**Hot-carrier extraction from a narrow-gap photoelectrode: a model with two spectral lines**

**Premises.** A photoelectrode absorbs photons of two energies, E₁ and E₂, both above its gap. Each absorbed photon creates one electron–hole pair, and each emitted photon removes one. There is no other generation or recombination, and no heat passes to the lattice. The carriers share a temperature T_H and a splitting Δμ_H of their electrochemical potentials. Selective contacts pass pairs of one energy E_sel reversibly to two redox couples at temperature T. The splitting there, Δμ_out, is the free energy delivered per pair.

**Free energy per pair.** At fixed volume, a carrier gas that loses energy E_sel and one pair loses the entropy (E_sel − Δμ_H)/T_H. Reversible transfer delivers the same entropy at T:

(E_sel − Δμ_out)/T = (E_sel − Δμ_H)/T_H,

so that

Δμ_out = Δμ_H T/T_H + E_sel (1 − T/T_H).  (1)

**Balances.** The lines have equal narrow widths, so their numbers of photon modes are proportional to E². Sunlight is taken as black-body radiation at T_S, diluted by a factor f, and no other radiation arrives. The mean occupation of the incoming modes is bᵢ = f/[exp(Eᵢ/kT_S) − 1]. Emission fills the same modes with the occupation exp(−xᵢ), the form of the generalised Planck law for xᵢ ≫ 1, where xᵢ = (Eᵢ − Δμ_H)/kT_H. Apart from a common factor, the net absorption rates are

jᵢ = Eᵢ² [bᵢ − exp(−xᵢ)].

Particle balance gives the extraction rate j₁ + j₂, and energy balance gives E_sel = (j₁E₁ + j₂E₂)/(j₁ + j₂). With (1), the power becomes

P = (j₁ + j₂) Δμ_out = j₁kTu₁ + j₂kTu₂,  uᵢ = Eᵢ/kT − xᵢ.  (2)

**Closed solution.** The two parameters T_H and Δμ_H set x₁ and x₂ independently, so each term of (2) can be maximised by itself. The derivative of [bᵢ − exp(uᵢ − Eᵢ/kT)]uᵢ vanishes when (1 + uᵢ) exp(uᵢ) = bᵢ exp(Eᵢ/kT). The left side is negative for uᵢ < −1 and rises from zero without bound above −1, so there is one maximum:

uᵢ = W[bᵢ exp(1 + Eᵢ/kT)] − 1,  jᵢ = Eᵢ² bᵢ uᵢ/(1 + uᵢ),  (3)

where W is the principal branch of the Lambert function. The state of the carriers follows from

kT_H = (E₂ − E₁)/(x₂ − x₁),  Δμ_H = E₁ − x₁kT_H.

**Numbers.** Take T = 300 K, with assumed values T_S = 5800 K, f = 2.16 × 10⁻⁵ for one sun, E₁ = 1.0 eV and E₂ = 2.0 eV. Then:

- u₁ = 22.9 and u₂ = 58.6
- T_H = 3820 K and Δμ_H = −4.19 eV
- E_sel = 1.33 eV and Δμ_out = 0.895 eV
- efficiency P/(E₁³b₁ + E₂³b₂) = 65.4 percent

The splitting is negative in the hot gas and positive at the contacts.

If the carriers instead thermalise to T, giving their excess energy to the lattice, both lines must share one value u = Δμ/kT. For an incoming photon rate N and an emission rate R exp(u), the same maximisation gives

u = W(eN/R) − 1,  P = kT N u²/(1 + u).  (4)

With N = E₁²b₁ + E₂²b₂ and R = E₁² exp(−E₁/kT) + E₂² exp(−E₂/kT), the efficiency is 43.6 percent.

Hot-carrier extraction is compared with thermalisation to T in the figure, which shows both efficiencies against E₂ at fixed E₁ = 1.0 eV, T = 300 K, T_S = 5800 K and f = 2.16 × 10⁻⁵. The two nearly agree when the lines lie close together. As E₂ rises, the hot-carrier efficiency passes through a broad maximum, while the thermalised one passes through a minimum.

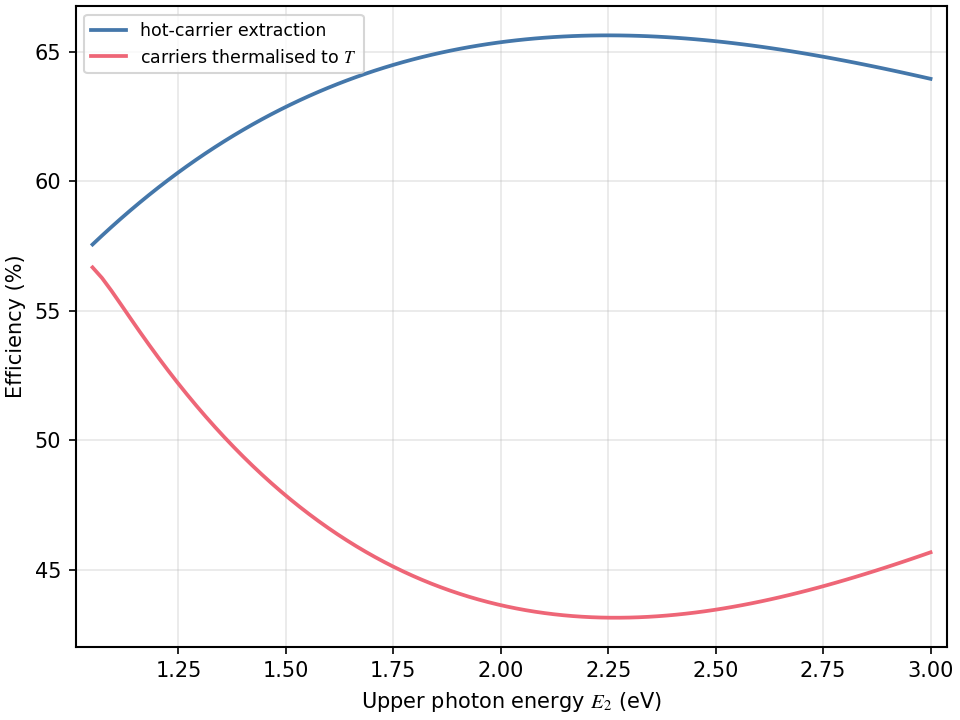

**The full spectrum at zero gap.** Equation (1) is unchanged, and the sums over lines become integrals over all photon energies. Since x is linear in E, two parameters now serve every energy. Put θ = T_H/T_S, τ = T/T_S, s = θ/τ − 1, m = Δμ_H/kT_H and a = θ³ exp(m)/f. Integration gives the efficiency

η = (1 − θa/ζ(4))(1 − τ/θ) + τm[ζ(3) − a]/[3ζ(4)].  (5)

At fixed θ, ∂η/∂m = 0 gives a(3s + 1 + m) = ζ(3), hence

m = W[fζ(3) exp(1 + 3s)/θ³] − 1 − 3s.

Numerical maximisation over T_H between T and T_S gives T_H = 3450 K, Δμ_H = −3.58 eV and E_sel = 1.37 eV. The resulting Ross–Nozik limit is η = 66.5 percent.

For a thermalised absorber with gap E_g = gkT_S, use (4) with energies in units of kT_S:

N = f ∫ y²/(exp(y) − 1) dy, from g to ∞,
R = τ(g² + 2gτ + 2τ²) exp(−g/τ).

The efficiency is τNu²/[6fζ(4)(1 + u)]. Its numerical maximum for g between 1 and 5 is 30.6 percent, at E_g = 1.27 eV. This is less than half the hot-carrier value.

The two-line model and the full spectrum obey the same law (1) and the same two balances. With two lines, the hot gas works at the separate optimum of each line. With the full spectrum, a single straight line x(E) must serve all photon energies.